Dear colleague,

You ask how a polar liquid at 300 K in a field of 5 × 10⁸ V/m responds when one quantity is raised by 10%: (a) the field, (b) the absolute temperature, (c) the dipole moment, or (d) the density at fixed molecular polarizability. In place of dimethyl sulfoxide I take a model liquid with assumed parameters: dipole moment $\mu$ = 4 D, number density $\rho$ = 8.5 × 10²⁷ m⁻³ and squared refractive index $n^2$ = 2.2. All numbers below are the model's.

**The formula**

I use SI units, with $E$ the macroscopic field in the liquid. There are two permittivities, $\varepsilon=D/(\varepsilon_0E)$ and $\varepsilon_d=\varepsilon_0^{-1}\,dD/dE$. The second is what your small probe field measures if it is parallel to the bias and slow enough for equilibrium at fixed $T$ and $\rho$.

In Onsager's model a molecule is a point dipole $\mu\mathbf u$, with unit vector $\mathbf u$ and polarizability $\alpha$, centred in a spherical cavity of volume $1/\rho$. The index obeys $\rho\alpha/(3\varepsilon_0)=(n^2-1)/(n^2+2)$. I treat the surroundings as a uniform, isotropic, linear dielectric whose permittivity is the value of $\varepsilon$ at the given field, with no further correlation between molecules. The cavity field and the reaction-field factor are then

$$\mathbf G=\frac{3\varepsilon\,\mathbf E}{2\varepsilon+1},\qquad f=\frac{2\rho(\varepsilon-1)}{3\varepsilon_0(2\varepsilon+1)}.$$

The total moment $\mathbf m=\mu\mathbf u+\alpha(\mathbf G+f\mathbf m)$ equals $(\mu\mathbf u+\alpha\mathbf G)/(1-\alpha f)$, and the orientational energy is $-\mu\mathbf u\cdot\mathbf G/(1-\alpha f)$, where

$$\frac1{1-\alpha f}=\frac{(2\varepsilon+1)(n^2+2)}{3(2\varepsilon+n^2)}.$$

The Boltzmann average of $\mathbf u$ along the field is the Langevin function $L(x)=\coth x-1/x$, with

$$x=\frac{\mu(n^2+2)E}{2k_BT}\cdot\frac{2\varepsilon}{2\varepsilon+n^2}.$$

My last premise is $\varepsilon\gg n^2$, under which I replace the second factor by 1. Setting $\rho\langle m\rangle=\varepsilon_0(\varepsilon-1)E$ along the field gives Booth's formula for the orientational part $\Delta$, and differentiating $D$ gives its partner $\Delta_d$:

$$\Delta=\varepsilon-n^2=\frac{P_s}{\varepsilon_0E}L(x),\qquad \Delta_d=\varepsilon_d-n^2=\frac{P_s}{\varepsilon_0E}\,xL'(x),$$

$$P_s=\frac{\rho\mu(n^2+2)}3,\qquad x=\frac{\mu(n^2+2)E}{2k_BT}.$$

At your field $x$ = 3.38, $\varepsilon$ = 27.5 and $\varepsilon_d$ = 12.2; both permittivities start from 42.6 at zero field. Keeping the dropped factor and solving self-consistently would give $\varepsilon$ = 27.1.

**Prediction by reasoning**

In weak fields, with $\Delta_0=\rho\mu^2(n^2+2)^2/(18\varepsilon_0k_BT)$,

$$\Delta=\Delta_0\left(1-\frac{x^2}{15}+\dots\right),\qquad \Delta_d=\Delta_0\left(1-\frac{x^2}{5}+\dots\right).$$

The poles of $\coth x$ at $\pm i\pi$ limit these series to $x<\pi$, and your $x$ lies beyond that. I therefore reason from the opposite limit, $x\gg1$:

$$\Delta\to\frac{P_s}{\varepsilon_0E},\qquad \Delta_d\to\frac{2\rho k_BT}{3\varepsilon_0E^2}.$$

**(a)** A stronger field divides a nearly saturated polarization by a larger $E$. Both parts should fall, $\Delta_d$ more steeply.

**(b)** Heating loosens the alignment, so $\Delta$ should fall. It also leaves more alignment for the probe to produce, so $\Delta_d$ should rise.

**(c)** A larger dipole raises $P_s$ and hence $\Delta$. It cancels from the limit of $\Delta_d$, which should respond much less.

**(d)** Compression supplies more dipoles and raises $n^2$, so both parts should rise.

For the sizes I need three logarithmic slopes, the last taken at fixed $\alpha$:

$$s=\frac{xL'}{L},\qquad q=\frac{d\ln(xL')}{d\ln x}=1+\frac{xL''}{L'},\qquad g=\frac{d\ln(n^2+2)}{d\ln\rho}=\frac{n^2-1}3.$$

Here $s$ = 0.396, $q$ = −0.733 and $g$ = 0.40. The chain rule gives the exponent with which each part follows each quantity. Multiplying it by 10% gives the first-order estimate.

| Raised | Exponent of $\Delta$ | Estimate (%) | Exponent of $\Delta_d$ | Estimate (%) |
|---|---|---|---|---|
| (a) $E$ | $s-1$ | -6.0 | $q-1$ | -17.3 |
| (b) $T$ | $-s$ | -4.0 | $-q$ | 7.3 |
| (c) $\mu$ | $1+s$ | 14.0 | $1+q$ | 2.7 |
| (d) $\rho$ | $1+g(1+s)$ | 15.6 | $1+g(1+q)$ | 11.1 |

**Prediction by calculation**

I now evaluate Booth's formula at each changed condition. In case (d), $n^2$ becomes 2.38.

| Raised | Change of $\Delta$ (%) | Change of $\Delta_d$ (%) | New $\varepsilon$ | New $\varepsilon_d$ |
|---|---|---|---|---|
| (a) $E$ | -5.8 | -15.6 | 26.1 | 10.7 |
| (b) $T$ | -3.9 | 6.7 | 26.6 | 12.9 |
| (c) $\mu$ | 14.0 | 2.2 | 31.1 | 12.5 |
| (d) $\rho$ | 16.4 | 11.1 | 31.9 | 13.5 |

All eight signs agree with the estimates.

The sign of $\Delta_d$'s response to heating depends on the bias. The slope $q$ passes from positive to negative at the maximum of $xL'(x)$, at $x$ = 1.91, which at 300 K means a field of 2.83 × 10⁸ V/m. At a lower bias of 10⁸ V/m, the same heating changes $\Delta_d$ by -7.7%, against a gain of 6.7% at your field. If you sweep the bias at fixed density, the model thus predicts that the temperature coefficient of $\varepsilon_d$ turns from negative to positive at 2.83 × 10⁸ V/m.

Both permittivities fall as the bias grows, $\varepsilon_d$ sooner than $\varepsilon$, and heating lowers $\varepsilon$ at every field while the two curves of $\varepsilon_d$ cross. I have plotted Booth's formula and its differential partner at 300 K and, heated, at 330 K, with $\mu$, $\rho$ and $n^2$ fixed. Because the temperature step is finite, the crossing lies slightly above the marked field of 2.83 × 10⁸ V/m where $q=0$, but still well below your field of 5 × 10⁸ V/m.

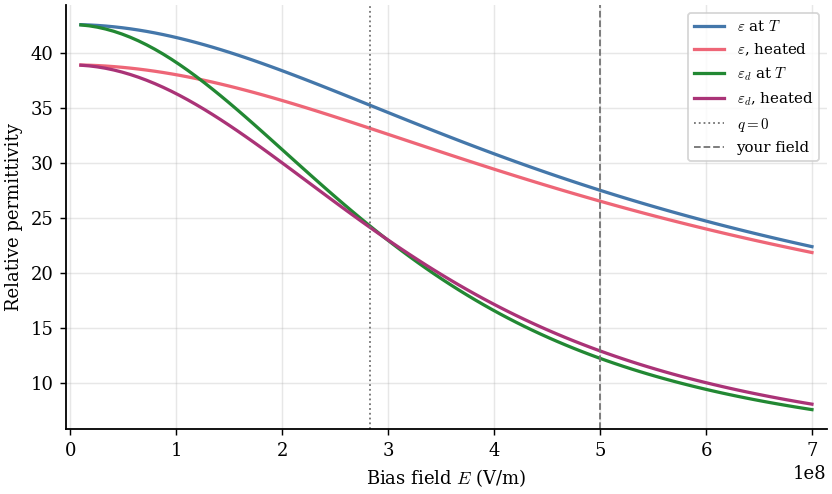

Yours,
a colleague in theory